\section*{Dispersion binding of a globular precursor: a uniform sphere above a half-space}

\subsection*{Premises and conventions}

I want the dispersion energy of a globular molecule above a flat solid as a function of the size of the molecule and of its distance from the surface. I define the model by four premises.

\begin{enumerate}
\item \emph{Geometry.} The solid fills the half-space $z\le 0$. The molecule is a sphere of radius $R>0$ whose lowest point lies at the height $d>0$, which I call the gap. Both bodies are rigid, and the rest of space is vacuum.
\item \emph{Uniform matter.} Each body is a continuous distribution of interacting centres, with the constant number density $n_1$ in the sphere and $n_2$ in the solid.
\item \emph{Pair law.} A centre of the sphere and a centre of the solid at the distance $r$ have the energy $\phi(r)=-C/r^6$, with a constant $C>0$. This is the isotropic, non-retarded London form, and I take it to hold at every distance that occurs.
\item \emph{Additivity.} The interaction energy is the sum of $\phi$ over all pairs, and no pair is altered by the presence of other centres.
\end{enumerate}

I put the zero of the energy $E$ at infinite separation. Pairs within one body contribute a constant, because the bodies are rigid, and this choice of zero removes it. The binding energy $B=-E$ is the work needed to carry the sphere from the gap $d$ to infinity. I count a force as positive when it points along $+z$, away from the solid. The heights of the centre and of the top of the sphere are
\begin{equation}
D=d+R,\qquad b=d+2R .
\label{eq:heights}
\end{equation}
I define the Hamaker constant of the two bodies across vacuum as
\begin{equation}
H=\pi^2 C\,n_1 n_2 .
\label{eq:H}
\end{equation}
Since $C$ is an energy times the sixth power of a length and each density is an inverse volume, $H$ is an energy. Whenever I speak of growth with $R$, I hold $d$ and $H$ fixed, so that the sphere gains centres in proportion to its volume while its lowest point stays in place.

Premises 1 to 4 give the energy as a double volume integral,
\begin{equation}
E=-C\,n_1 n_2\int_{\mathrm{sphere}}\mathrm{d}^3r_1
\int_{z_2\le 0}\frac{\mathrm{d}^3r_2}{|\mathbf r_1-\mathbf r_2|^6}.
\label{eq:start}
\end{equation}
The integrand is positive, so Tonelli's theorem lets me integrate in any order. I take the half-space first.

\subsection*{One centre above the half-space}

I fix one centre at the height $z>0$ and cut the solid into sheets parallel to the surface. A sheet at the vertical distance $\zeta\ge z$ from the centre has the thickness $\mathrm{d}\zeta$. Within it, a ring of radius $s$ and width $\mathrm{d}s$ about the vertical through the centre holds $n_2\,2\pi s\,\mathrm{d}s\,\mathrm{d}\zeta$ centres, all at the distance $(s^2+\zeta^2)^{1/2}$. With the substitution $p=s^2+\zeta^2$, $\mathrm{d}p=2s\,\mathrm{d}s$, the sum over the rings of one sheet is
\begin{equation}
\int_0^\infty\frac{2\pi s\,\mathrm{d}s}{(s^2+\zeta^2)^3}
=\pi\int_{\zeta^2}^\infty\frac{\mathrm{d}p}{p^3}
=\frac{\pi}{2\zeta^4}.
\label{eq:sheet}
\end{equation}
Adding the sheets from $\zeta=z$ to infinity, I find the energy of the single centre,
\begin{equation}
w(z)=-C n_2\int_z^\infty\frac{\pi\,\mathrm{d}\zeta}{2\zeta^4}
=-\frac{\pi C n_2}{6z^3}.
\label{eq:w}
\end{equation}
The three integrations have turned the inverse sixth power into an inverse cube. The function $w$ is bounded for $z\ge d$ and the sphere has a finite volume, so the integral \eqref{eq:start} is finite for every $d>0$.

\subsection*{Summing over the sphere}

All centres at one height have the same energy $w(z)$, so I cut the sphere into horizontal discs. By the theorem of Pythagoras, the disc at the height $z$ has a radius $a$ given by
\begin{equation}
a^2=R^2-(z-D)^2=(z-d)(b-z),\qquad d\le z\le b ,
\label{eq:disc}
\end{equation}
where I factored the difference of squares and used \eqref{eq:heights}. The disc holds $n_1\pi a^2\,\mathrm{d}z$ centres. When I multiply this number by \eqref{eq:w}, the constants combine into the $H$ of \eqref{eq:H}:
\begin{equation}
E=\int_d^b n_1\pi a^2\,w(z)\,\mathrm{d}z
=-\frac{H}{6}\int_d^b\frac{(z-d)(b-z)}{z^3}\,\mathrm{d}z .
\label{eq:slices}
\end{equation}
I multiply out the numerator and divide term by term,
\begin{equation}
\frac{(z-d)(b-z)}{z^3}=-\frac1z+\frac{b+d}{z^2}-\frac{bd}{z^3}.
\label{eq:terms}
\end{equation}
An antiderivative of the right-hand side is
\begin{equation}
G(z)=-\ln\frac zd-\frac{b+d}{z}+\frac{bd}{2z^2},
\label{eq:G}
\end{equation}
and at the two ends of the sphere it takes the values
\begin{equation}
G(d)=-1-\frac{b}{2d},\qquad
G(b)=-\ln\frac bd-1-\frac{d}{2b}.
\label{eq:ends}
\end{equation}
In the difference the terms $-1$ cancel. With $b-d=2R$ the remaining rational terms become
\begin{equation}
\frac{b}{2d}-\frac{d}{2b}=\frac{(b-d)(b+d)}{2bd}=\frac Rd+\frac Rb .
\end{equation}
I insert $G(b)-G(d)$ into \eqref{eq:slices} and write $b$ out, which gives the result
\begin{equation}
\boxed{\,E=-\frac H6\left[\frac Rd+\frac{R}{d+2R}
+\ln\frac{d}{d+2R}\right].}
\label{eq:result}
\end{equation}
I have made no expansion on the way, so under premises 1 to 4 this formula holds for all $R>0$ and $d>0$.

\subsection*{Scaling, sign and force}

The two lengths enter \eqref{eq:result} through their ratio. I therefore write
\begin{equation}
B=\frac H6\,f(x),\qquad x=\frac Rd,\qquad
f(x)=x+\frac{x}{1+2x}-\ln(1+2x).
\label{eq:f}
\end{equation}
Enlarging the sphere and the gap by the same factor leaves the binding energy unchanged. To settle the sign of $f$, whose terms compete, I differentiate it and find a perfect square:
\begin{equation}
f'(x)=1+\frac{1}{(1+2x)^2}-\frac{2}{1+2x}
=\left(\frac{2x}{1+2x}\right)^2 .
\label{eq:fprime}
\end{equation}
Since $f(0)=0$, I can also write
\begin{equation}
f(x)=\int_0^x\frac{4v^2}{(1+2v)^2}\,\mathrm{d}v .
\label{eq:fint}
\end{equation}
Thus $f$ is positive and strictly increasing for $x>0$. The sphere is bound at every gap, and it is bound more strongly when it is larger or closer.

The force follows from the chain rule with $\partial x/\partial d=-R/d^2$:
\begin{equation}
F=-\frac{\partial E}{\partial d}
=-\frac H6\,\frac{R}{d^2}\,f'(x)
=-\frac{2H}{3}\,\frac{R^3}{d^2(d+2R)^2}.
\label{eq:force}
\end{equation}
As a check I add up the forces on the discs directly. One centre feels the force $-w'(z)=-\pi Cn_2/(2z^4)$, so that
\begin{equation}
\begin{aligned}
F&=-\frac H2\int_d^b\frac{(z-d)(b-z)}{z^4}\,\mathrm{d}z\\
&=-\frac H2\left[\frac1z-\frac{b+d}{2z^2}+\frac{bd}{3z^3}\right]_d^b
=-\frac H2\,\frac{(b-d)^3}{6b^2d^2}.
\end{aligned}
\end{equation}
With $b-d=2R$ this is \eqref{eq:force} again.

The force is negative at every gap, so the four premises give no equilibrium distance. To describe an adsorbed state I add a fifth premise: a hard wall forbids gaps smaller than a given contact value. The energy falls steadily as the gap closes, so its minimum lies at the wall. The depth of the physisorption well is then \eqref{eq:f} with $d$ set to the contact gap.

\subsection*{The small sphere}

Inside the integral \eqref{eq:fint} the denominator lies between $1$ and $(1+2x)^2$. Replacing it by each of these values in turn and integrating $4v^2$, I obtain
\begin{equation}
\frac{4x^3}{3(1+2x)^2}<f(x)<\frac{4x^3}{3}.
\label{eq:cubicbounds}
\end{equation}
The ratio of the two bounds tends to one as $x\to0$. Hence
\begin{equation}
B\simeq B_{\mathrm{cub}}=\frac{2H}{9}\,\frac{R^3}{d^3}
\qquad (R\ll d).
\label{eq:cubic}
\end{equation}
This cubic law is an upper bound on $B$ at every size. By \eqref{eq:cubicbounds}, the fraction by which $B$ falls short of it is less than $1-(1+2x)^{-2}$, which is in turn less than $4R/d$.

To find the origin of the third power, I measure the distance from the centre of the sphere and put $y=R/D$. Then $R/d=y/(1-y)$, $R/b=y/(1+y)$ and $b/d=(1+y)/(1-y)$, so that
\begin{equation}
f=\frac{2y}{1-y^2}-\ln\frac{1+y}{1-y}.
\end{equation}
A positive gap means $y<1$, and there the geometric and logarithmic series converge:
\begin{equation}
\frac{2y}{1-y^2}=2\sum_{k=0}^\infty y^{2k+1},\qquad
\ln\frac{1+y}{1-y}=2\sum_{k=0}^\infty\frac{y^{2k+1}}{2k+1}.
\end{equation}
On subtraction the terms with $k=0$ cancel, and the coefficient of $y^{2k+1}$ becomes $4k/(2k+1)$. Taking out the first surviving term, $4y^3/3$, I have
\begin{equation}
B=B_{\mathrm{pt}}\,S(y),\qquad
B_{\mathrm{pt}}=\frac{2H}{9}\,\frac{R^3}{D^3},
\label{eq:point}
\end{equation}
with
\begin{equation}
S(y)=\sum_{k=1}^\infty\frac{3k}{2k+1}\,y^{2k-2}
=1+\frac65y^2+\frac97y^4+\dots
\label{eq:S}
\end{equation}
The sphere holds $N=4\pi R^3n_1/3$ centres, and \eqref{eq:w} shows that $-Nw(D)=B_{\mathrm{pt}}$. So $B_{\mathrm{pt}}$ is the binding energy of all $N$ centres gathered at the midpoint. For $R\ll d$ both $S$ and $D/d$ tend to one: every centre contributes the same energy in this limit, and the binding counts the volume. All coefficients in \eqref{eq:S} are positive, so $S$ exceeds one and increases with $y$. The point value $B_{\mathrm{pt}}$ is therefore a lower bound on $B$.

\subsection*{The large sphere}

By \eqref{eq:fprime} the slope $f'$ is less than one, so $f(x)<x$. By \eqref{eq:f} the deficit $x-f$ equals $\ln(1+2x)-x/(1+2x)$, which is less than the logarithm alone. Together these statements give
\begin{equation}
0<1-\frac{f(x)}{x}<\frac{\ln(1+2x)}{x}.
\label{eq:linearbounds}
\end{equation}
The right-hand side tends to zero as $x\to\infty$, and therefore
\begin{equation}
B\simeq B_{\mathrm{lin}}=\frac{HR}{6d}\qquad (R\gg d).
\label{eq:linear}
\end{equation}
This linear law is a second upper bound on $B$. For large $x$ I have $x/(1+2x)=1/2+O(1/x)$ and $\ln(1+2x)=\ln 2x+O(1/x)$, so the next terms are
\begin{equation}
B=\frac H6\left[\frac Rd-\ln\frac{2R}{d}+\frac12
+O\!\left(\frac dR\right)\right].
\end{equation}
The relative error of the linear law thus vanishes with increasing size, while its absolute error grows logarithmically.

To find the origin of the first power, I write \eqref{eq:disc} as $a^2=2R(z-d)-(z-d)^2$. Without the last term this describes a paraboloid that touches the sphere at its lowest point, has the same curvature there, and encloses it. The part of the paraboloid below a height $Z$ has the binding energy
\begin{equation}
\frac H6\int_d^Z\frac{2R(z-d)}{z^3}\,\mathrm{d}z
=\frac{HR}{3}\left[-\frac1z+\frac{d}{2z^2}\right]_d^Z
=\frac{HR}{6d}\left(1-\frac dZ\right)^2 .
\label{eq:paraboloid}
\end{equation}
For $Z\to\infty$ this is $B_{\mathrm{lin}}$, so the linear law is the binding energy of the whole paraboloid. The fraction collected below $Z$ is $(1-d/Z)^2$, which does not contain $R$; it reaches one half at $Z=(2+\sqrt2)\,d$. The gap therefore sets the thickness of the region that supplies the binding. Each disc in that region has the area $2\pi R(z-d)$, and this area carries the single power of $R$.

\subsection*{The crossover}

To describe the growth at any size I define the local exponent
\begin{equation}
\nu(x)=\frac{\partial\ln B}{\partial\ln R}
=\frac{x f'(x)}{f(x)}
=\frac{4x^3}{(1+2x)^2f(x)}.
\label{eq:nu}
\end{equation}
Because $B$ depends on the ratio $R/d$, the same function gives the sensitivity to the gap, $\partial\ln B/\partial\ln d=-\nu$. I substitute $v=xu$ in \eqref{eq:fint} and divide by $xf'(x)$, which yields
\begin{equation}
\frac1{\nu(x)}=\int_0^1 g(u,x)^2\,\mathrm{d}u,\qquad
g(u,x)=\frac{u(1+2x)}{1+2xu}.
\label{eq:invnu}
\end{equation}
For $0<u<1$ the derivative
\begin{equation}
\frac{\partial g}{\partial x}=\frac{2u(1-u)}{(1+2xu)^2}
\end{equation}
is positive, and $g$ rises from $u$ at $x=0$ to $1$ as $x\to\infty$. Since $g$ lies between zero and one, dominated convergence allows me to take both limits under the integral. Thus $1/\nu$ rises strictly from $\int_0^1u^2\,\mathrm{d}u=1/3$ to $1$. The exponent falls strictly from $3$ to $1$, and it passes through $2$ at a single point, which I find by solving $\nu(x)=2$ numerically: $x=0.783$.

Integrating the inequality $1<\nu<3$ over $\ln R$ shows what an enlargement by a factor $\lambda>1$ does at a fixed gap:
\begin{equation}
\lambda<\frac{B(\lambda R)}{B(R)}<\lambda^3 .
\label{eq:growth}
\end{equation}
The binding per centre, $B/N$, therefore decreases as the sphere grows, although $B$ itself increases.

The same inequality shows that $B/B_{\mathrm{cub}}=3f/(4x^3)$ decreases with $x$ and that $B/B_{\mathrm{lin}}=f/x$ increases with $x$. Each ratio thus passes through $9/10$ once. Solving for these two points, I find that $B$ exceeds nine tenths of the cubic law for $x<0.0363$, and nine tenths of the linear law for $x>38.7$. Between these values $B$ lies more than a tenth below both limiting laws.

The binding energy in units of the Hamaker constant, $B/H$, is plotted against $x=R/d$ on logarithmic axes, so that the slope of the full curve is the local exponent $\nu$. The curve leaves the cubic law, passes through the slope 2 at the marked value $x=0.783$ and approaches the linear law, staying below both throughout. The point value $B_{\mathrm{pt}}$ follows it from below for small spheres but levels off at $2H/9$ for large ones.

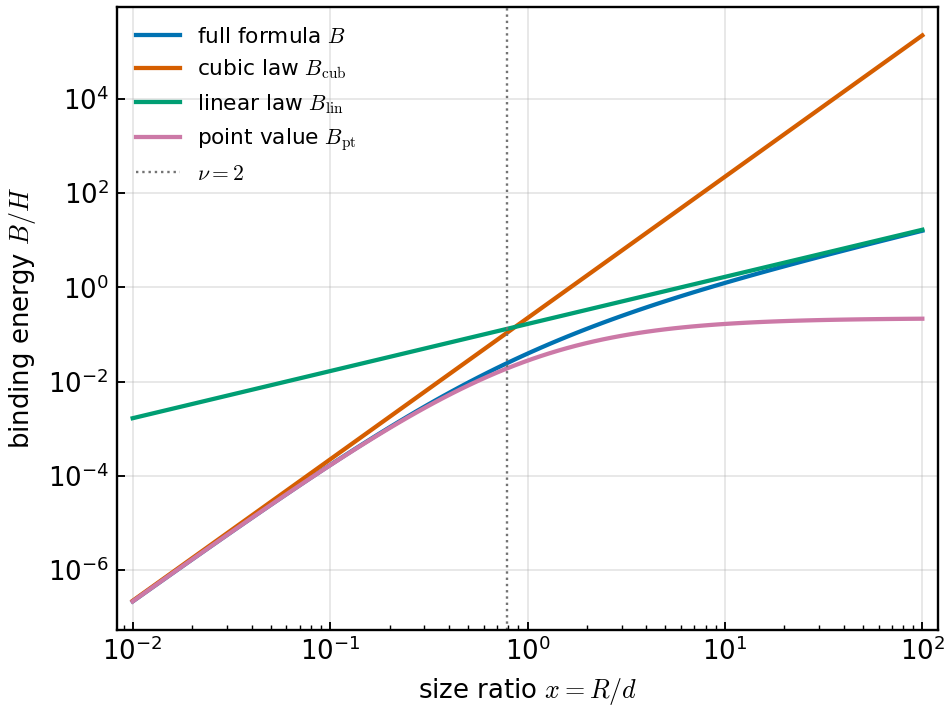

\subsection*{Which parts supply the binding}

Additivity lets me assign a share of $B$ to any part of either body. I begin with the lower half of the sphere, for which the integral in \eqref{eq:slices} stops at $z=D$. Using $b+d=2D$ in \eqref{eq:G} and \eqref{eq:ends}, I have
\begin{equation}
G(D)=-\ln(1+x)-2+\frac{1+2x}{2(1+x)^2},\qquad G(d)=-\frac32-x .
\end{equation}
I subtract, use $1+2x=(1+x)^2-x^2$ and divide by $f$ to obtain the share
\begin{equation}
\eta_{\mathrm{low}}=\frac{1}{f(x)}
\left[x-\frac{x^2}{2(1+x)^2}-\ln(1+x)\right].
\label{eq:low}
\end{equation}
For small $x$ the bracket starts with $2x^3/3$, so the share tends to one half. For large $x$ both the bracket and $f$ grow as $x$, so the share tends to one.

Next I divide the sphere into a concentric core of radius $R_c<R$ and the shell around it. The core is itself a uniform sphere, with its centre at the height $D$ and with the gap $D-R_c$. Applying \eqref{eq:f} and \eqref{eq:point} to it gives
\begin{equation}
\eta_{\mathrm{core}}=\frac{f\bigl(R_c/(D-R_c)\bigr)}{f(R/d)}
=\left(\frac{R_c}{R}\right)^3\frac{S(R_c/D)}{S(R/D)}
<\left(\frac{R_c}{R}\right)^3 ,
\label{eq:core}
\end{equation}
where the inequality holds because $S$ is increasing. The core contributes less than its share of the volume, and the shell contributes more.

Finally I divide the solid at a depth $h$. The matter below this depth is again a half-space, now at the gap $d+h$. The top layer of thickness $h$ supplies the remainder,
\begin{equation}
\eta_{\mathrm{layer}}=1-\frac{f\bigl(R/(d+h)\bigr)}{f(R/d)}.
\label{eq:layer}
\end{equation}

\subsection*{Illustration: tetrakis(dimethylamido)hafnium on silica}

I represent a molecule of $\mathrm{Hf[N(CH_3)_2]_4}$ by the uniform sphere and $\mathrm{SiO_2}$ by the half-space. I assume a radius $R=0.4$~nm, a contact gap $d=0.2$~nm and a Hamaker constant $H=0.4$~eV. All three are round parameters of the model, so the numbers below belong to the model and are not measured properties of the precursor or of the oxide.

The size ratio is $x=2$, and the three terms of \eqref{eq:f} add up to
\begin{equation}
f=2.000+0.400-1.609=0.791.
\end{equation}
The depth of the physisorption well is then
\begin{equation}
B=\frac H6\,f=52.7\ \mathrm{meV},
\end{equation}
or 5.09~kJ/mol. By \eqref{eq:force} the sphere is drawn against the wall with a force of magnitude 0.427~eV/nm. For the same parameters, the point value \eqref{eq:point} and the limiting laws \eqref{eq:linear} and \eqref{eq:cubic} compare with the full formula as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Expression & Binding energy (meV) & Ratio to $B$\\
\hline
Point value $B_{\mathrm{pt}}$ & 26.3 & 0.500\\
Full formula $B$ & 52.7 & 1\\
Linear law $B_{\mathrm{lin}}$ & 133 & 2.53\\
Cubic law $B_{\mathrm{cub}}$ & 711 & 13.5\\
\hline
\end{tabular}
\end{center}

The point value lies below $B$ and both limiting laws lie above it, as the bounds require. Although the radius exceeds the gap, the linear law overestimates the binding by more than a factor of two.

By \eqref{eq:low}, the half of the sphere that faces the oxide supplies 85.9\% of the binding. I let a core of assumed radius $R_c=0.2$~nm stand for the hafnium atom and its nearest surroundings, and the shell for the outer parts of the ligands, both at the same uniform density. The core holds 12.5\% of the volume but, by \eqref{eq:core}, supplies 7.19\% of the binding. On the side of the solid, \eqref{eq:layer} assigns 97.2\% of the binding to a top layer of thickness $h=1$~nm.

The local exponent \eqref{eq:nu} is $\nu=1.62$. To first order, the well therefore deepens by 1.62\% when the radius increases by one per cent or the contact gap decreases by one per cent. Doubling the radius at the same gap and Hamaker constant raises the well depth to 150~meV. This is a factor of 2.84, which lies, as \eqref{eq:growth} requires, between the factor 2 of the linear law and the factor 8 of the cubic law.